# Sodium depletion layer at a blocking anode

## Premises and conventions

A glass plate fills $0<x<L$. Its bonded face, $x=0$, touches a metal anode, and its back face touches a cathode. From time $t=0$ the anode is held at the potential $V>0$ and the cathode at zero; contact potentials are set to zero. Units are SI and $e>0$ is the elementary charge. The field $E=-\partial\phi/\partial x$ is positive when it points from anode to cathode. Electrode charges, currents, capacitances and energies are taken per unit area.

1. The glass is a continuum, uniform along its faces, with uniform temperature $T$ and constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
2. Immobile anions give a uniform charge density $-eN$. Mobile $\mathrm{Na^+}$ ions have the number density $n(x,t)$, equal to $N$ at $t=0$. Sodium that cannot move is counted with the fixed network. There are no other carriers.
3. The sodium ions drift with a constant mobility $\mu$, so their flux is $\mu nE$ and the neutral glass has the conductivity $\kappa=eN\mu$. Diffusion is left out except in Problem 5.
4. The anode is blocking: no charge crosses the plane $x=0$. The cathode discharges each sodium ion that reaches it and has no voltage drop of its own.
5. The voltage satisfies $V<eNL^2/(2\varepsilon)$.

## Problem 1. Field of a partly grown layer

At some instant all mobile sodium has left the region $0<x<w$, while $n=N$ for $w<x<L$. Find the field and the potential, and express the field $E_b$ in the neutral bulk through $V$ and $w$.

**Solution.** The net charge density $e(n-N)$ equals $-eN$ in the layer and zero in the bulk. Gauss's law reads

$$\varepsilon\frac{\partial E}{\partial x}=\begin{cases}-eN, & 0<x<w,\\ 0, & w<x<L.\end{cases}$$

The bulk field is therefore uniform. The plane $x=w$ carries no sheet charge, so $E$ is continuous there. Integrating from $w$ towards the anode gives

$$E(x)=E_b+\frac{eN}{\varepsilon}(w-x),\qquad 0\le x\le w. \tag{1}$$

With $\phi(L)=0$, the potential is $\phi(x)=\int_x^L E\,dx'$. It equals $E_b(L-x)$ in the bulk, and in the layer

$$\phi(x)=E_b(L-x)+\frac{eN}{2\varepsilon}(w-x)^2. \tag{2}$$

The condition $\phi(0)=V$ fixes the bulk field:

$$E_b=\frac{1}{L}\left(V-\frac{eNw^2}{2\varepsilon}\right). \tag{3}$$

The uncovered anions take up the voltage $eNw^2/(2\varepsilon)$, and the remainder drives the sodium through the bulk.

## Problem 2. Final thickness and peak field

(a) Find the thickness $x_d$ at which the sodium stops moving. (b) Find the position and size of the largest field in that state. (c) Find the anode charge, the differential capacitance and the stored energy.

**Solution.** (a) The bulk still contains mobile ions, so its flux $\mu NE_b$ vanishes when $E_b=0$. Equation (3) then gives $V=eNx_d^2/(2\varepsilon)$, or

$$\boxed{x_d=\sqrt{\frac{2\varepsilon V}{eN}}} \tag{4}$$

Premise 5 is equivalent to $x_d<L$, so the layer fits inside the plate. Neither the mobility nor the plate thickness appears in (4).

(b) With $E_b=0$ and $w=x_d$, equations (1) and (2) become

$$E(x)=\frac{eN}{\varepsilon}(x_d-x),\qquad \phi(x)=V\left(1-\frac{x}{x_d}\right)^2.$$

The field falls linearly from the bonded face to zero at the edge of the layer, so its peak $E_0$ lies at $x=0$. Evaluating it with (4) gives

$$\boxed{E_0=\frac{eNx_d}{\varepsilon}=2\frac{V}{x_d}=\sqrt{\frac{2eNV}{\varepsilon}}} \tag{5}$$

The peak is twice the mean field $V/x_d$, because the voltage is the area $E_0x_d/2$ under a triangular field profile. Raising $V$ fourfold doubles both $x_d$ and $E_0$. Raising $N$ fourfold halves $x_d$ and doubles $E_0$.

(c) The field inside the metal is zero, so Gauss's law gives the anode the charge

$$Q_d=\varepsilon E_0=eNx_d=\sqrt{2\varepsilon eNV}. \tag{6}$$

This is equal and opposite to the charge of the uncovered anions, and it equals the charge of the sodium discharged at the cathode. The differential capacitance between final states is

$$C_d=\frac{dQ_d}{dV}=\frac{1}{2}\frac{Q_d}{V}=\frac{\varepsilon}{x_d}.$$

The energy stored in the field is

$$U=\int_0^{x_d}\frac{\varepsilon E^2}{2}\,dx=\frac{\varepsilon E_0^2x_d}{6}=\frac{Q_dV}{3}. \tag{7}$$

## Problem 3. Growth of the layer

(a) Show that the step profile of Problem 1 satisfies the continuity equation, and find the speed of the step. (b) Solve for $w(t)$ and find the time at which the layer has nine tenths of its final thickness.

**Solution.** (a) Conservation of sodium requires

$$\frac{\partial n}{\partial t}+\frac{\partial(\mu nE)}{\partial x}=0.$$

In the layer, density and flux are both zero, which also meets the blocking condition at the anode. In the bulk the flux $\mu NE_b$ is uniform, so $n$ stays equal to $N$.

When the step advances by $dw$, the bulk loses $N\,dw$ ions per unit area. This must equal the number $\mu NE_b\,dt$ delivered to the cathode. Hence $dw/dt=\mu E_b$: the step moves with the drift velocity of the last ions. Using (3) and (4),

$$\frac{dw}{dt}=\frac{\mu V}{L}\left(1-\frac{w^2}{x_d^2}\right). \tag{8}$$

(b) Put $z=w/x_d$. Equation (8) separates into $dz/(1-z^2)=dt/\tau$, and with $w(0)=0$ its solution is

$$w(t)=x_d\tanh\frac{t}{\tau},\qquad \tau=\frac{Lx_d}{\mu V}=\frac{2\varepsilon L}{\kappa x_d}. \tag{9}$$

The second form of $\tau$ follows from $\mu=\kappa/(eN)$ and $eNx_d^2=2\varepsilon V$. It shows that $\tau$ is twice the product of the plate's area resistance $L/\kappa$ and the capacitance $C_d$.

The thickness rises monotonically and tends to $x_d$, so the state of Problem 2 is the one approached from the neutral plate. Nine tenths of the final thickness is reached at

$$t_{9/10}=\tau\,\operatorname{artanh}\frac{9}{10}=\frac{\tau}{2}\ln 19.$$

## Problem 4. Face field, current and energy during growth

(a) Show that the field at the bonded face never exceeds $E_0$. Suppose that premises 2 and 4 hold up to a threshold field $E_c$, and find the resulting condition on $V$ and $N$. (b) Find the current in the external circuit. (c) Check the energy balance.

**Solution.** (a) From (1) and (3),

$$E(0)=\frac{V}{L}+\frac{eN}{\varepsilon}\left(w-\frac{w^2}{2L}\right),\qquad \frac{dE(0)}{dw}=\frac{eN}{\varepsilon}\left(1-\frac{w}{L}\right).$$

The derivative is positive because $w<x_d<L$. The face field thus climbs from $V/L$ towards $E_0$. By (1) it is also the largest field in the glass at each instant.

The whole process stays within the threshold if $E_0\le E_c$. By (5) this means

$$V\le V_c=\frac{\varepsilon E_c^2}{2eN},\qquad\text{or equivalently}\qquad N\le N_c=\frac{\varepsilon E_c^2}{2eV}. \tag{10}$$

(b) No charge crosses the bonded face, so the external current is the rate of change of the anode charge $Q=\varepsilon E(0)$. For $t>0$,

$$J=eN\left(1-\frac{w}{L}\right)\frac{dw}{dt}=\frac{\kappa V}{L}\,\frac{1-w/L}{\cosh^2(t/\tau)}. \tag{11}$$

The current starts at the ohmic value $J_0=\kappa V/L$ and decays to zero. The term in $w/L$ is the displacement current $\varepsilon\,dE_b/dt$ of the bulk.

(c) Just after switching on, the plate is a plane capacitor with charge $\varepsilon V/L$ and energy $\varepsilon V^2/(2L)$. From then on the source supplies the work

$$W=V\left(Q_d-\frac{\varepsilon V}{L}\right).$$

Joule heat is released in the bulk at the rate $\kappa E_b^2(L-w)$. Since $\kappa E_b\,dt=eN\,dw$, its total is

$$H=\int_0^{x_d}eNE_b\,(L-w)\,dw=\frac{2}{3}Q_dV-\frac{\varepsilon V^2}{2L}.$$

By (7) the field energy grows by $Q_dV/3-\varepsilon V^2/(2L)$. Adding this to $H$ gives $Q_dV-\varepsilon V^2/L=W$, so the balance closes.

## Problem 5. The edge of the layer with diffusion

Add diffusion with the Einstein coefficient $D=\mu V_T$, where $V_T=k_BT/e$. Treat the glass as a half-space with $n\to N$, $\phi\to0$ and $E\to0$ far from the anode. Find the equilibrium face field, the amount of sodium removed and the width of the edge.

**Solution.** In equilibrium the flux $\mu nE-D\,dn/dx$ is zero, which gives the Boltzmann distribution $n=N\exp(-\phi/V_T)$. Poisson's equation becomes

$$\frac{d^2\phi}{dx^2}=\frac{eN}{\varepsilon}\left[1-\exp\left(-\frac{\phi}{V_T}\right)\right].$$

Multiply by $d\phi/dx$ and integrate from the bulk, where $\phi$ and $E$ vanish:

$$E^2=\frac{2eN}{\varepsilon}\left[\phi-V_T+V_T\exp\left(-\frac{\phi}{V_T}\right)\right]. \tag{12}$$

At the bonded face $\phi=V$. Comparison with (5) gives

$$E(0)=E_0\sqrt{1-\delta},\qquad \delta=\frac{V_T}{V}\left[1-\exp\left(-\frac{V}{V_T}\right)\right]. \tag{13}$$

Define an equivalent thickness $x_e$ by setting the removed sodium $\int_0^\infty(N-n)\,dx$ equal to $Nx_e$. Gauss's law gives $eNx_e=\varepsilon E(0)$, so

$$x_e=x_d\sqrt{1-\delta}.$$

Diffusion lowers thickness and peak field by the same fraction $1-\sqrt{1-\delta}$. For $V\gg V_T$ this fraction is $\tfrac{1}{2}V_T/V$ to leading order.

For the edge, put $u=\phi/V_T$ and introduce the Debye length

$$\lambda_D=\sqrt{\frac{\varepsilon V_T}{eN}}=x_d\sqrt{\frac{1}{2}\frac{V_T}{V}}.$$

Equation (12) then reads $\lambda_D\,du/dx=-\sqrt{2[u-1+\exp(-u)]}$. Define the edge width $\Delta$ as the distance over which $n/N=\exp(-u)$ rises from $1/10$ to $9/10$. Both values occur in the glass if $V>V_T\ln 10$, and then

$$\Delta=K\lambda_D,\qquad K=\int_{\ln(10/9)}^{\ln 10}\frac{du}{\sqrt{2[u-1+\exp(-u)]}}. \tag{14}$$

Numerical integration gives $K$ = 3.45. The ratio $\Delta/x_d=K\sqrt{\tfrac{1}{2}V_T/V}$ is independent of $N$ and $\varepsilon$. It tends to zero as $V/V_T$ grows, so the sharp step is the limit of the thermal profile for $V\gg V_T$.

## Problem 6. Pull across an unclosed gap

A vacuum gap of fixed width $g$ separates the anode from the glass, and no charge crosses it. Using the sharp step, find the final layer thickness $w_g$ and the attractive pressure on the anode. Take the limit of a closing gap.

**Solution.** In the final state the bulk field is zero and the anode carries the charge $eNw_g$. The field in the gap is therefore $eNw_g/\varepsilon_0$. The voltages across gap and layer add up to $V$:

$$V=\frac{eNw_g\,g}{\varepsilon_0}+\frac{eNw_g^2}{2\varepsilon}.$$

Multiplying by $2\varepsilon/(eN)$ gives $w_g^2+2\varepsilon_rg\,w_g=x_d^2$, whose positive root is

$$w_g=\sqrt{x_d^2+(\varepsilon_rg)^2}-\varepsilon_rg. \tag{15}$$

The surface charge of the anode feels the mean of the fields on its two sides, which is half the gap field. The pressure is

$$p=\frac{(eNw_g)^2}{2\varepsilon_0}=p_0\left(\frac{w_g}{x_d}\right)^2,\qquad p_0=\frac{Q_d^2}{2\varepsilon_0}=\varepsilon_reNV. \tag{16}$$

For $\varepsilon_rg\gg x_d$, equation (15) gives $w_g\approx x_d^2/(2\varepsilon_rg)$, and $p$ approaches $\varepsilon_0V^2/(2g^2)$: the whole voltage lies across the gap. As $g\to0$, $w_g$ rises to $x_d$ and the pull rises to $p_0$.

## Problem 7. Soda-lime glass on aluminium

A soda-lime glass plate is bonded to aluminium at 250 °C and 500 V, with the aluminium as the anode. Treat the aluminium as an ideal blocking conductor. Represent the glass by two model glasses that share these assumed parameters:

- relative permittivity $\varepsilon_r$ = 8;
- plate thickness $L$ = 1 mm;
- conductivity at the bonding temperature $\kappa$ = 10⁻⁴ S/m;
- threshold field $E_c$ = 2 V/nm.

The assumed density of mobile sodium is 10²⁴ m⁻³ in glass A and 10²⁷ m⁻³ in glass B. All results below belong to these models.

(a) Evaluate the final thickness, peak field, charge and growth time. (b) Test the premises and the effect of diffusion. (c) For the glass that meets the premises, find the Joule heat and the pull across an assumed gap of 1000 nm and across a closing gap.

**Solution.** (a) Equations (4), (5), (6) and (9) give:

| Quantity | Glass A | Glass B |
|---|---|---|
| Final thickness $x_d$ (nm) | 665 | 21.0 |
| Peak field $E_0$ (V/nm) | 1.50 | 47.6 |
| Charge $Q_d$ (C/m²) | 0.107 | 3.37 |
| Time constant $\tau$ (s) | 0.00213 | 0.0674 |
| Time $t_{9/10}$ (s) | 0.00314 | 0.0992 |

Both glasses start with the uniform field $V/L$ = 5.00 × 10⁵ V/m and the current density $J_0$ = 50 A/m². At equal conductivity, $x_d$ scales as $N^{-1/2}$, while $E_0$, $Q_d$ and $\tau$ scale as $N^{1/2}$.

(b) Premise 5 holds for both glasses, since $x_d/L$ is 6.65 × 10⁻⁴ for A and 2.10 × 10⁻⁵ for B.

At $T$ = 523.15 K the thermal voltage is 45.1 mV. By (13), diffusion lowers the thickness and the peak field by the fraction 4.51 × 10⁻⁵. By (14), the edge width is 2.31 % of $x_d$. Both figures are the same for the two glasses.

At the applied voltage, the threshold condition (10) allows densities up to $N_c$ = 1.77 × 10²⁴ m⁻³. Glass A lies below this limit. Its limiting voltage $V_c$ = 884 V exceeds the applied voltage, so it approaches its final state within the premises.

Glass B lies above the limit, with $V_c$ = 0.884 V. Since $E(0)>eNw/\varepsilon$ while the layer grows, its face field passes $E_c$ before $w$ reaches $\varepsilon E_c/(eN)$ = 0.884 nm. The column for glass B thus describes a state that cannot be reached within the premises at the assumed threshold.

(c) In glass A the source supplies $W$ = 53.2 J/m² during the growth, of which $H$ = 35.5 J/m² becomes Joule heat. With the assumed gap, (15) and (16) give $w_g$ = 27.6 nm and $p$ = 1.10 MPa. As the gap closes, the pull rises to $p_0$ = 641 MPa.

In contact with the aluminium at 250 °C and 500 V, model glass A develops a sodium-depleted layer of final thickness **665 nm** and reaches nine tenths of it in 0.00314 s. The peak field at the bonded face is **1.50 V/nm**, which is 3010 times the initial field.

The plot below shows the field in glass A at 500 V, from (1), (3) and (9), at four times during the growth, with $\tau$ = 0.00213 s, and in the final state. Within the layer the field falls with the fixed slope $-eN/\varepsilon$ to the bulk value, which is too small to be seen on this scale. As the edge advances towards $x_d$, the field at the bonded face climbs towards $E_0$ and stays below the assumed threshold $E_c$ = 2 V/nm.

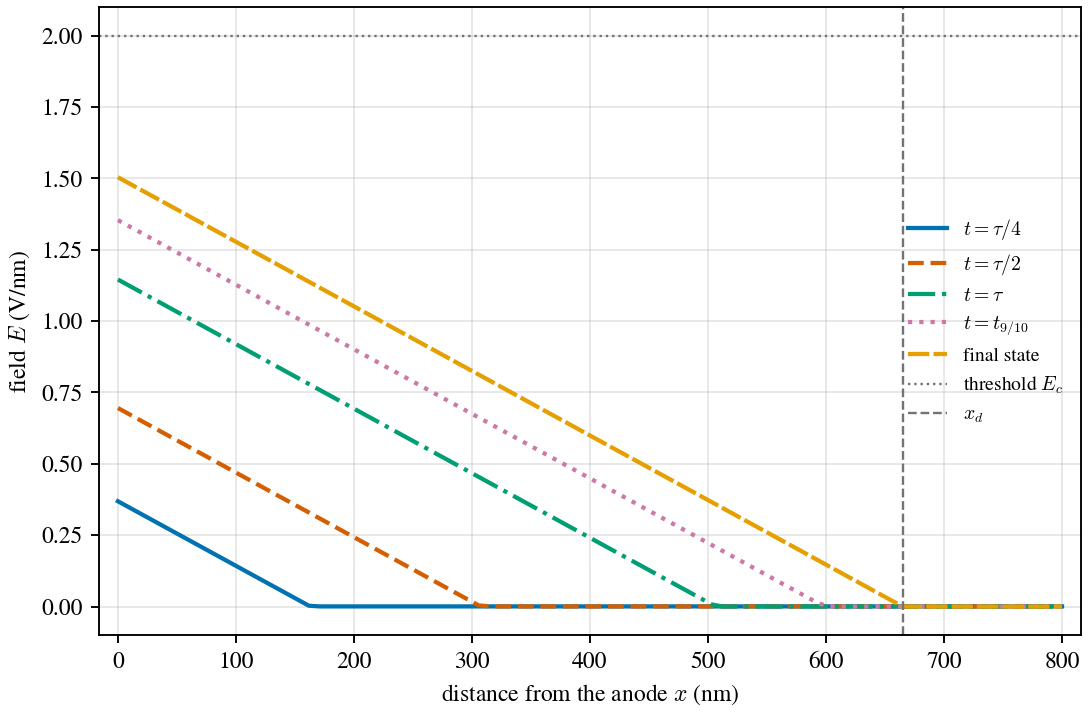

